\textbf{Lecturer.} Take an atom next to a vacancy in a metal such as tungsten, and let the electrons be those of its $d$ bands. The wind force is the change in the electronic force on the atom when an electric field $\boldsymbol{\mathcal E}$ shifts the occupations. With $e>0$ and electron charge $-e$, the wind tensor is defined by $F_a=e\sum_b Z_{w,ab}\mathcal E_b$. In the relaxation-time approximation it is
\begin{equation}
Z_{w,ab}=\tau\sum_{\mathbf k}\delta(E_{\mathbf k}-E_F)\,
\Big\langle \mathbf k\Big|\frac{\partial V}{\partial R_a}\Big|\mathbf k\Big\rangle\, v_b(\mathbf k).
\end{equation}
The sum includes spin. The state $|\mathbf k\rangle$ is the full scattering state around the defect, normalised like its incident Bloch wave. $V$ is the electron potential energy, $R_a$ a coordinate of the atom, and $\mathbf v=\nabla_{\mathbf k}E/\hbar$ the velocity of the incident wave.

\textbf{Student.} I expected a minus sign. The force is minus the gradient.

\textbf{Lecturer.} There are two minus signs. The first is yours: $F_a=-\sum_{\mathbf k}\delta f_{\mathbf k}\langle\mathbf k|\partial V/\partial R_a|\mathbf k\rangle$. The second comes from the steady Boltzmann equation, in which the field drives $\hbar\dot{\mathbf k}=-e\boldsymbol{\mathcal E}$:
\begin{equation}
-\frac{e}{\hbar}\boldsymbol{\mathcal E}\cdot\nabla_{\mathbf k}f_0=-\frac{\delta f_{\mathbf k}}{\tau}
\quad\Rightarrow\quad
\delta f_{\mathbf k}=e\tau\,\boldsymbol{\mathcal E}\cdot\mathbf v\,\frac{\partial f_0}{\partial E}
=-e\tau\,\boldsymbol{\mathcal E}\cdot\mathbf v\,\delta(E_{\mathbf k}-E_F).
\end{equation}
Insert the second into the first and the formula follows. The premises are independent electrons, one relaxation time, linear order in the field, zero temperature, a potential held at its field-free form, and occupations set by the incident wave.

\textbf{Student.} Show me a case where I can check every term by hand.

\textbf{Lecturer.} Take one row of atoms with spacing $a$ and one $d_{z^2}$ orbital per atom, pointing along the row. Remove one atom. Number the remaining sites $\dots,-1,0$ on the left of the vacancy and $1,2,\dots$ on the right. All orbital energies are zero, and the orbitals are orthonormal. Neighbours in the row are coupled by $-t$. Across the vacancy, sites 0 and 1 are coupled by $-s$. The coupling strength falls with distance $d$ as $t(a/d)^p$, so
\begin{equation}
\gamma\equiv\frac{s}{t}=2^{-p}.
\end{equation}
The atom we follow is site 1, at $X=2a$, with site 0 at the origin and site 2 at $3a$.

\textbf{Student.} This model has no $V(\mathbf r)$ to differentiate.

\textbf{Lecturer.} For $H=p^2/2m+V$ the kinetic energy does not contain $\mathbf R$, so $\partial V/\partial R_a=\partial H/\partial R_a$. The model defines its force by the second form, applied to the Hamiltonian matrix. Moving site 1 to the right stretches the bond across the vacancy and shortens the bond to site 2:
\begin{equation}
W\equiv\frac{\partial H}{\partial X}
=\frac{ps}{2a}\big(|0\rangle\langle1|+|1\rangle\langle0|\big)
-\frac{pt}{a}\big(|1\rangle\langle2|+|2\rangle\langle1|\big).
\end{equation}

\textbf{Student.} And the scattering states?

\textbf{Lecturer.} Far from the vacancy $E=-2t\cos\theta$ with $0<\theta<\pi$, and the speed is $v=(2ta/\hbar)\sin\theta$. For a wave incident from the left,
\begin{equation}
\psi_n=e^{i\theta n}+r\,e^{-i\theta n}\ (n\le0),\qquad
\psi_n=q\,e^{i\theta n}\ (n\ge1).
\end{equation}
The equations at sites 0 and 1 give $e^{i\theta}+re^{-i\theta}=\gamma q e^{i\theta}$ and $q=\gamma(1+r)$. Their solution is
\begin{equation}
r=\frac{(\gamma^2-1)e^{i\theta}}{e^{-i\theta}-\gamma^2e^{i\theta}},\qquad
q=\frac{-2i\gamma\sin\theta}{e^{-i\theta}-\gamma^2e^{i\theta}}.
\end{equation}
The squared modulus of the denominator is
\begin{equation}
D=(1-\gamma^2)^2+4\gamma^2\sin^2\theta ,
\end{equation}
so $|r|^2=(1-\gamma^2)^2/D$ and $|q|^2=4\gamma^2\sin^2\theta/D$, which add to 1. The wave incident from the right is the mirror image, $n\to1-n$.

\textbf{Student.} Then the two waves should exert mirror-image forces.

\textbf{Lecturer.} On mirror-image atoms, yes. We follow one atom, and it lies on the right. Its force needs the bond orders $\mathrm{Re}(\psi_n^*\psi_{n+1})$. For the bond across the vacancy, both waves give the same value:
\begin{equation}
B_{01}=\frac{4\gamma\sin^2\theta\cos\theta}{D}.
\end{equation}
For the bond from site 1 to site 2 they differ:
\begin{equation}
B_{12}^{L}=\frac{4\gamma^2\sin^2\theta\cos\theta}{D},\qquad
B_{12}^{R}=\frac{4(2-\gamma^2)\sin^2\theta\cos\theta}{D}.
\end{equation}
The superscript names the side from which the wave comes. With unit incident amplitude, $w=(ps/a)B_{01}-(2pt/a)B_{12}$ is the expectation value of $W$, and
\begin{equation}
w_L-w_R=\frac{16pt}{a}\,\frac{(1-\gamma^2)\sin^2\theta\cos\theta}{D}.
\end{equation}

\textbf{Student.} Now the sum over states. Where does the density of states go?

\textbf{Lecturer.} For unit incident amplitude the sum over states, with spin, is $2\int_0^\pi d\theta/2\pi$ for each side of incidence. Because $dE/d\theta=\hbar v/a$, the speed cancels:
\begin{equation}
\int_0^\pi d\theta\,\delta(E-E_F)\,v=\frac{a}{\hbar}.
\end{equation}
Waves from the right carry velocity $-v$, so the formula takes the difference $w_L-w_R$:
\begin{equation}
Z_w=\frac{\tau a}{\pi\hbar}(w_L-w_R)
=\frac{16p}{\pi}\,\frac{t\tau}{\hbar}\,
\frac{(1-\gamma^2)\sin^2\theta_F\cos\theta_F}{(1-\gamma^2)^2+4\gamma^2\sin^2\theta_F}.
\end{equation}
With $n_e$ electrons per atom, $\theta_F=\pi n_e/2$.

\textbf{Student.} Numbers, please.

\textbf{Lecturer.} I assume $t=$ 1 eV, $\tau=$ 10 fs, $p=$ 5 and $a=$ 0.3 nm, and take $n_e=$ 0.5. These are model parameters, so the results belong to the model row and not to tungsten. Then
\begin{center}
\begin{tabular}{ll}
coupling ratio $\gamma$ & 0.0312 \\
Fermi angle $\theta_F$ & 0.785 rad \\
$t\tau/\hbar$ & 15.2 \\
transmission $|q|^2$ & 0.00195 \\
$w_L$, in units of $t/a$ & −0.00691 \\
$w_R$, in units of $t/a$ & −28.3 \\
$Z_w$ & 136.6
\end{tabular}
\end{center}

\textbf{Student.} That sign must be wrong. Electrons drift against the field, so their wind should push the atom against the field. You have a positive $Z_w$.

\textbf{Lecturer.} Follow the bonds. Let the field point right. The electrons drift left, so more waves come from the right and fewer from the left. A wave from the right is mostly reflected and fills the bond between sites 1 and 2. At this filling $\cos\theta_F>0$, so its bond order is positive. The atom is pulled towards site 2, to the right, along the field. You can read the same thing from the table: $w_R$ is negative, and the force from such a wave is $-w_R$.

\textbf{Student.} Then a different filling could restore my intuition.

\textbf{Lecturer.} It does. Replacing $\theta_F$ by $\pi-\theta_F$ changes the sign of $\cos\theta_F$ and leaves the rest alone. At $n_e=$ 1.5 the same parameters give $Z_w=$ −136.6. The added bond order is then negative and pushes site 1 away from site 2. At half filling, $n_e=1$, the wind force on this atom is zero.

At which fillings does the wind push the atom along the field, and at which against it? The plot shows $Z_w$ of site 1 against $n_e$, with $t=$ 1 eV, $\tau=$ 10 fs and $p=$ 5 held fixed. The force is along the field below half filling and against it above, and it also vanishes for an empty and for a full band.

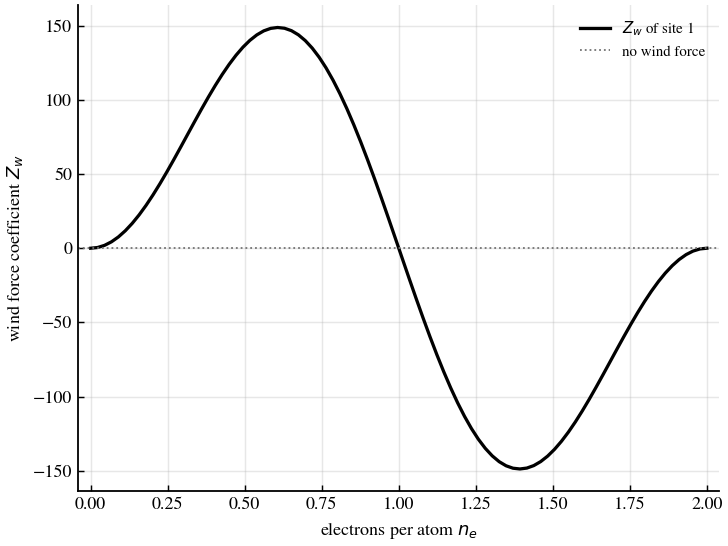

\textbf{Student.} Why bother with scattering states? Bloch waves have the right velocities already.

\textbf{Lecturer.} Put $e^{i\theta n}$ and $e^{-i\theta n}$ on all sites. Each bond then has order $\cos\theta$ for both directions. The two values of $w$ are equal, and $Z_w$ vanishes. The wind force sits in the part of the state that the defect adds. The closed form agrees: at $\gamma=1$ there is no reflection, and $Z_w=0$.

\textbf{Student.} Here is a harder objection. Your transmission is below one per cent. Cut the row completely, $\gamma=0$, and no current passes. What wind is left?

\textbf{Lecturer.} The formula gives $Z_w=$ 136.8 for the cut row. The current is indeed zero there, since each incident wave is matched by its own reflection. But the premise sets occupations by the incident wave. It therefore adds electrons to the standing waves on the right and removes them from those on the left. The potential is held fixed, so no electrostatic response opposes this charging. The force on site 1 comes from the electrons added on its own side. In this one-dimensional model, a nonzero $Z_w$ is thus no proof of a current through the vacancy.

\textbf{Student.} Fair. But you used the formula to get the result. Can you compare them by another route?

\textbf{Lecturer.} By two. The first avoids wave functions. Keep the four sites $-1,0,1,2$, with Hamiltonian matrix $H_c$. Each removed half-row adds the self-energy $-te^{i\theta_F}$ to its end site, which gives the retarded matrix $G=(E_F-H_c-\Sigma)^{-1}$. Let $\Gamma_L$ and $\Gamma_R$ have the single entry $2t\sin\theta_F$ at the left and right end site. The states incident from side $j$ obey
\begin{equation}
\sum_{k\in j}\delta(E_F-E_k)|k\rangle\langle k|=\frac{G\Gamma_jG^\dagger}{2\pi},
\end{equation}
where this sum is for one spin. The general formula becomes
\begin{equation}
Z_w=\frac{\tau v_F}{\pi}\,\mathrm{Tr}\big[W\big(G\Gamma_LG^\dagger-G\Gamma_RG^\dagger\big)\big].
\end{equation}
Numerical inversion of the four-by-four matrix gives 136.6, in agreement with the closed form.

\textbf{Student.} And the second?

\textbf{Lecturer.} That one avoids the delta function. In a field $\mathcal E$ pointing right, the occupied range shifts by $\eta=e\mathcal E\tau a/\hbar$. Waves from the left are filled up to $\theta_F-\eta$, those from the right up to $\theta_F+\eta$. The change in force is
\begin{equation}
F=\frac1\pi\left[\int_{\theta_F-\eta}^{\theta_F}w_L\,d\theta-\int_{\theta_F}^{\theta_F+\eta}w_R\,d\theta\right].
\end{equation}
For $\mathcal E=$ 1000 V/m the integrals give 0.1366 meV/nm, and $eZ_w\mathcal E$ gives 0.1366 meV/nm. To first order in $\eta$ the bracket is $\eta(w_L-w_R)$, which is the Fermi-surface formula again.

\textbf{Student.} One last attempt. Does the atom on the other side of the vacancy feel the opposite force?

\textbf{Lecturer.} No, the same one. Inversion about the vacancy exchanges the two atoms and reverses both force and field, so their ratio is unchanged. In terms of bonds, the field pointing right empties the bond between sites $-1$ and 0. At $n_e=$ 0.5 this weakens the pull on site 0 to the left. The four-site matrix gives $Z_w=$ 136.6 for site 0, equal to that of site 1.